\section{Kondo temperature of a singly occupied dot}

\subsection{Model, premises and result}

A quantum dot at the Si/SiO$_2$ interface holds one spin-degenerate orbital and exchanges electrons with a reservoir. The Anderson Hamiltonian is
\begin{equation}
H=\sum_{k\sigma}\varepsilon_k c^\dagger_{k\sigma}c_{k\sigma}+E_0\sum_\sigma n_\sigma+U n_\uparrow n_\downarrow+V\sum_{k\sigma}\left(c^\dagger_{k\sigma}d_\sigma+d^\dagger_\sigma c_{k\sigma}\right),
\label{eq:anderson}
\end{equation}
with $n_\sigma=d^\dagger_\sigma d_\sigma$ and $V$ real. Energies are measured from the Fermi level, and $\rho$ is the reservoir density of states per spin. The premises are as follows.

\begin{enumerate}
\item The magnetic field is zero, and the second valley state and all higher orbitals of the dot are left out of the model.
\item $V$ and $\rho$ do not depend on energy. If source and drain are both attached at the same Fermi level, the dot couples to one linear combination of their states at each energy, and $\rho V^2$ is the sum of the two contributions.
\item The dot is singly occupied, $-U<E_0<0$. The energies for removing and adding an electron are
\begin{equation}
E_-=-E_0>0,\qquad E_+=E_0+U>0,\qquad E_-+E_+=U .
\label{eq:charge}
\end{equation}
\item The exchange coupling found below is small compared with $1/\rho$.
\end{enumerate}

For $U=0$ and a wide flat band centred at the Fermi level, the reservoir adds the self-energy $-i\pi\rho V^2$ to the dot level. The spectral line is then a Lorentzian with full width at half maximum
\begin{equation}
\Gamma=2\pi\rho V^2 .
\label{eq:gamma}
\end{equation}
This full width is the $\Gamma$ used throughout. The result to be derived is
\begin{equation}
k_{\mathrm B}T_{\mathrm K}\sim\sqrt{\Gamma U}\,\exp\!\left[\frac{\pi E_0(E_0+U)}{\Gamma U}\right].
\label{eq:result}
\end{equation}

\subsection{From tunnelling to exchange}

Second-order perturbation theory in $V$ removes the empty and the doubly occupied dot. For reservoir electrons at the Fermi level the two intermediate states cost $E_-$ and $E_+$, so that
\begin{equation}
H_2=-\frac{V^2}{E_+}\sum c^\dagger_{k\alpha}d_\alpha d^\dagger_\beta c_{k'\beta}-\frac{V^2}{E_-}\sum d^\dagger_\beta c_{k'\beta}c^\dagger_{k\alpha}d_\alpha ,
\label{eq:h2}
\end{equation}
where the sums run over $k,k',\alpha,\beta$. Anticommutation gives
\begin{align}
c^\dagger_{k\alpha}d_\alpha d^\dagger_\beta c_{k'\beta}&=c^\dagger_{k\alpha}c_{k'\beta}\left(\delta_{\alpha\beta}-d^\dagger_\beta d_\alpha\right),\\
d^\dagger_\beta c_{k'\beta}c^\dagger_{k\alpha}d_\alpha&=\left(\delta_{kk'}\delta_{\alpha\beta}-c^\dagger_{k\alpha}c_{k'\beta}\right)d^\dagger_\beta d_\alpha .
\end{align}
With one electron on the dot,
\begin{equation}
d^\dagger_\beta d_\alpha=\tfrac12\delta_{\alpha\beta}+\mathbf S\cdot\boldsymbol\sigma_{\alpha\beta},
\end{equation}
where $\mathbf S$ is the dot spin in units of $\hbar$. Both terms of Eq.~\eqref{eq:h2} therefore contribute to the exchange with a positive sign:
\begin{equation}
H_{\mathrm{ex}}=J\sum_{kk'}\mathbf S\cdot\mathbf s_{kk'},\qquad \mathbf s_{kk'}=\tfrac12\sum_{\alpha\beta}c^\dagger_{k\alpha}\boldsymbol\sigma_{\alpha\beta}c_{k'\beta},
\end{equation}
\begin{equation}
J=2\left(\frac1{E_-}+\frac1{E_+}\right)V^2=\frac{2UV^2}{E_-E_+}.
\label{eq:J}
\end{equation}
The coupling is antiferromagnetic. With Eq.~\eqref{eq:gamma} its dimensionless strength is
\begin{equation}
g_0=\rho J=\frac{\Gamma U}{\pi E_-E_+}.
\label{eq:g0}
\end{equation}

The spin-independent remainder is potential scattering with amplitude $\tfrac12V^2(1/E_--1/E_+)$, which vanishes at $E_0=-U/2$. Two further premises complete the reduction. Potential scattering is dropped, and $J$ keeps its Fermi-level value for $-E_-<\varepsilon<E_+$, while reservoir states outside this window are discarded. The window ends where a reservoir electron or hole has enough energy to change the dot charge. These premises fix the prefactor to its order of magnitude.

\subsection{Second order in the exchange}

Take first a symmetric band $-D<\varepsilon<D$ with coupling $g=\rho J$. Consider scattering of an electron between two states at the Fermi level, at a total energy $w$ below that of the unperturbed state. The expansion is
\begin{equation}
T(-w)=H_{\mathrm{ex}}+H_{\mathrm{ex}}\frac{1}{-w-H_0}H_{\mathrm{ex}}+\dots ,
\end{equation}
where $H_0$ is the reservoir energy relative to the filled Fermi sea. Let $\mathbf s$ be the electron's spin operator, $K=\mathbf s\cdot\mathbf S$ and $L=\ln(D/w)$, with $w\ll D$.

The intermediate state contains either an extra electron or a hole. Each case gives the integral
\begin{equation}
\int_0^D\frac{d\varepsilon}{w+\varepsilon}=\ln\frac{D+w}{w}\to L .
\end{equation}
In the hole process the dot operators act in the reverse order, and exchange of the fermion operators gives one extra minus sign. The spin-half product rule $s^as^b=\tfrac14\delta_{ab}+\tfrac i2\epsilon_{abc}s^c$, and the same rule for $\mathbf S$, yield
\begin{align}
K^2=\sum_{ab}s^bs^aS^bS^a&=\tfrac3{16}-\tfrac12K,\label{eq:K2}\\
\tilde K=\sum_{ab}s^bs^aS^aS^b&=\tfrac3{16}+\tfrac12K.\label{eq:Kt}
\end{align}
The second-order amplitude is $JgL(-K^2+\tilde K)=JgL\,K$. The effective coupling is thus $g+g^2L$, and electrons and holes each supply half of the logarithm.

\subsection{Third order in the exchange}

The prefactor of $T_{\mathrm K}$ depends on the term $g^3L$, so the third order is needed as well. It has two parts.

\paragraph{Three scatterings of one electron line.}
Label the vertices along the line by $a,b,c$. Their six time orders differ in the order of the dot operators. Define
\begin{equation}
Q_{xyz}=\sum_{abc}s^cs^bs^a\,S^xS^yS^z ,
\end{equation}
where $xyz$ is a permutation of $abc$. If both internal lines are electrons or both are holes, the energy integrals factorise into $L^2$. In the four mixed orders both lines coexist for part of the time, and the integral is
\begin{align}
A&=\int_0^D\!\!\int_0^D\frac{d\varepsilon\,d\varepsilon'}{(w+\varepsilon)(w+\varepsilon+\varepsilon')}
=\int_0^D\frac{d\varepsilon}{w+\varepsilon}\ln\frac{D+w+\varepsilon}{w+\varepsilon}\nonumber\\
&\to\tfrac12L^2+\int_0^1\frac{\ln(1+x)}{x}\,dx=\tfrac12L^2+\frac{\pi^2}{12}.
\label{eq:A}
\end{align}
No term linear in $L$ appears. The single hole in each mixed order gives a minus sign, so the amplitude is
\begin{equation}
Jg^2\left[L^2(Q_{cba}+Q_{abc})-A(Q_{bca}+Q_{cab}+Q_{bac}+Q_{acb})\right].
\label{eq:line}
\end{equation}
Equations~\eqref{eq:K2} and \eqref{eq:Kt} give
\begin{align}
Q_{cba}&=K^3=\tfrac7{16}K-\tfrac3{32},\\
Q_{bca}&=\tilde KK=Q_{cab}=K\tilde K=-\tfrac1{16}K+\tfrac3{32}.
\end{align}
Reversing the order of all dot operators together with $\mathbf S\to-\mathbf S$ preserves the spin product rule and maps $K$ to $-K$. Since three dot operators bring a factor $-1$,
\begin{equation}
Q_{abc}=\tfrac7{16}K+\tfrac3{32},\qquad Q_{bac}=Q_{acb}=-\tfrac1{16}K-\tfrac3{32}.
\end{equation}
The constants cancel in Eq.~\eqref{eq:line}, which becomes
\begin{equation}
Jg^2\left(\tfrac78L^2+\tfrac14A\right)K=Jg^2\left(L^2+\frac14\cdot\frac{\pi^2}{12}\right)K .
\end{equation}

\paragraph{Virtual electron-hole pair.}
In the second part the dot spin creates a pair, the external electron scatters, and the pair is annihilated. The pair's spin trace is $\mathrm{tr}(s^as^{a'})=\tfrac12\delta_{aa'}$, and its energy integral is
\begin{equation}
B=\int_0^D\!\!\int_0^D\frac{dp\,dh}{(w+p+h)^2}=\ln\frac{D+w}{w}-\ln\frac{2D+w}{D+w}\to L-\ln2 .
\label{eq:B}
\end{equation}
Since $\sum_aS^aS^bS^a=-\tfrac14S^b$, the amplitude changes by $-\tfrac18Jg^2B\,K$.

The same pairs dress the dot state before and after the scattering. With $\sum_aS^aS^a=\tfrac34$, the self-energy of the dot state is
\begin{equation}
\Sigma(E)=\tfrac38g^2\int_0^D\!\!\int_0^D\frac{dp\,dh}{E-p-h},\qquad \left.\frac{\partial\Sigma}{\partial E}\right|_{E=-w}=-\tfrac38g^2B .
\end{equation}
The energy $w$ is counted from the shifted level, which absorbs the constant shift. The normalisation $Z=(1-\partial\Sigma/\partial E)^{-1}=1-\tfrac38g^2B$ to this order enters as $\sqrt Z$ for the initial and for the final state. Vertex and normalisation together contribute $-(\tfrac18+\tfrac38)Jg^2B\,K=-\tfrac12Jg^2B\,K$.

The running coupling to third order is therefore
\begin{equation}
\bar g(w)=g+g^2L+g^3\left(L^2-\tfrac12L+C\right),\qquad C=\frac14\cdot\frac{\pi^2}{12}+\tfrac12\ln2 .
\label{eq:running}
\end{equation}

\subsection{Scaling equation and its invariant}

The derivative of Eq.~\eqref{eq:running} is
\begin{equation}
\frac{d\bar g}{dL}=g^2+g^3\left(2L-\tfrac12\right)+O(g^4).
\end{equation}
Inverting the expansion gives $g^2=\bar g^2-2\bar g^3L+O(\bar g^4)$. The explicit logarithms cancel:
\begin{equation}
\frac{d\bar g}{dL}=\bar g^2-\tfrac12\bar g^3+O(\bar g^4).
\label{eq:flow}
\end{equation}
The scaling premise is that this cancellation persists at higher orders, so that for $w\ll D$ the rate of change of $\bar g$ depends on $\bar g$ alone. Equation~\eqref{eq:flow} then holds at values of $L$ for which $gL$ is no longer small, as long as $\bar g$ is small.

Separation of variables, with
\begin{equation}
\frac{1}{\bar g^2-\frac12\bar g^3+O(\bar g^4)}=\frac1{\bar g^2}+\frac1{2\bar g}+O(1),
\end{equation}
gives
\begin{equation}
L=-\frac1{\bar g}+\tfrac12\ln\bar g+\mathrm{const}+O(\bar g).
\end{equation}
Because $L=\ln D-\ln w$, the energy
\begin{equation}
\Lambda=w\sqrt{\bar g(w)}\;e^{-1/\bar g(w)}
\label{eq:invariant}
\end{equation}
does not depend on $w$, up to a relative correction of order $\bar g$. The integration constant follows from continuing Eq.~\eqref{eq:running} to $L=0$, where $\bar g=g+Cg^3$. This changes $1/g$ by a term of order $g$, so that
\begin{equation}
\Lambda=D\sqrt g\,e^{-1/g}\left[1+O(g)\right].
\label{eq:lambda}
\end{equation}
Extrapolated to $\bar g=1$, Eq.~\eqref{eq:invariant} gives $w=e\Lambda$. The expansion in $\bar g$ thus loses its small parameter at energies of order $\Lambda$, and this energy sets the Kondo temperature. Its numerical factor is a matter of definition. The choice made here is
\begin{equation}
k_{\mathrm B}T_{\mathrm K}=\sqrt\pi\,\Lambda .
\label{eq:def}
\end{equation}

\subsection{Cut-off set by the charge excitations}

For the dot, electrons extend up to $E_+$ and holes down to $-E_-$. Since each supplies half of the second-order logarithm,
\begin{equation}
\bar g(w)=g_0+\tfrac12g_0^2\left(\ln\frac{E_+}{w}+\ln\frac{E_-}{w}\right)+\dots=g_0+g_0^2\ln\frac{D_*}{w}+\dots,
\end{equation}
\begin{equation}
D_*=\sqrt{E_-E_+}.
\label{eq:dstar}
\end{equation}
To second order the window acts as a symmetric band of half-width $D_*$ with the same coupling $g_0$. By the scaling premise the remaining difference is a shift of $g_0$ of order $g_0^3$ at a fixed ratio $E_+/E_-$. It changes $1/g_0$ by order $g_0$ and $\Lambda$ by a relative amount of order $g_0$.

Inserting $D=D_*$ and $g=g_0$ in Eq.~\eqref{eq:lambda} and using Eq.~\eqref{eq:g0},
\begin{equation}
\Lambda=\sqrt{E_-E_+}\,\sqrt{\frac{\Gamma U}{\pi E_-E_+}}\;\exp\!\left(-\frac{\pi E_-E_+}{\Gamma U}\right)
=\sqrt{\frac{\Gamma U}{\pi}}\;\exp\!\left[\frac{\pi E_0(E_0+U)}{\Gamma U}\right].
\end{equation}
The dependence of the cut-off on $E_0$ cancels against that of $\sqrt{g_0}$. With the definition~\eqref{eq:def} this is Eq.~\eqref{eq:result}. Its derivation uses $g_0\ll1$, that is,
\begin{equation}
-E_0(E_0+U)\gg\Gamma U/\pi .
\end{equation}

\subsection{Dependence on the gate voltage}

A gate shifts $E_0$. Completing the square,
\begin{equation}
E_0(E_0+U)=\left(E_0+\tfrac12U\right)^2-\tfrac14U^2 ,
\end{equation}
turns the result into
\begin{equation}
k_{\mathrm B}T_{\mathrm K}\sim\sqrt{\Gamma U}\,\exp\!\left(-\frac{\pi U}{4\Gamma}\right)\exp\!\left[\frac{\pi(E_0+U/2)^2}{\Gamma U}\right].
\end{equation}
At fixed $\Gamma$ and $U$ the Kondo temperature is smallest at $E_0=-U/2$, the middle of the Coulomb-blockade valley. It rises symmetrically on both sides within the range $g_0\ll1$.

The minimum in the middle of the valley becomes lower and, on the logarithmic scale, more sharply curved as $\Gamma$ decreases. The curves show $T_{\mathrm K}$ from Eq.~\eqref{eq:result}, with the numerical factor of Eq.~\eqref{eq:def}, against $E_0$ for three values of $\Gamma$ at fixed $U=$ 10 meV. The coupling $g_0$ is largest at the ends of the curve for the largest $\Gamma$, where it reaches 0.34.

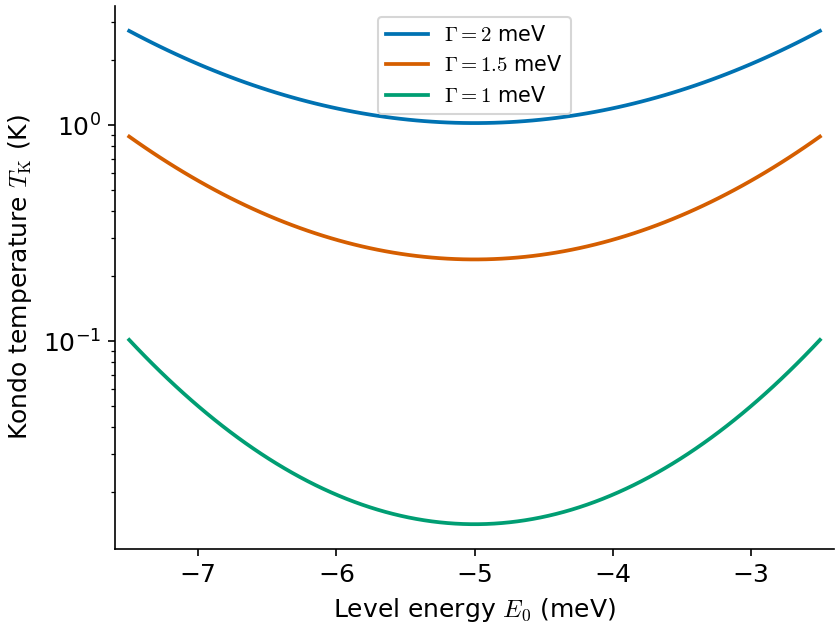

\subsection{Numerical illustration}

Consider a model metal-oxide-semiconductor dot with $U=$ 10 meV and $\Gamma=$ 2 meV, tuned to the middle of the valley, $E_0=$ −5.0 meV. Both charge excitations cost 5.0 meV. Equation~\eqref{eq:g0} gives the coupling $g_0=$ 0.255, and the exponent in Eq.~\eqref{eq:result} is −3.93. The prefactor is $\sqrt{\Gamma U}=$ 4.47 meV. Hence
\begin{equation}
k_{\mathrm B}T_{\mathrm K}\sim\text{0.088 meV},\qquad T_{\mathrm K}\sim\text{1.0 K}.
\end{equation}
This is the smallest value in the valley for the given $U$ and $\Gamma$, with the numerical factor defined by Eq.~\eqref{eq:def}.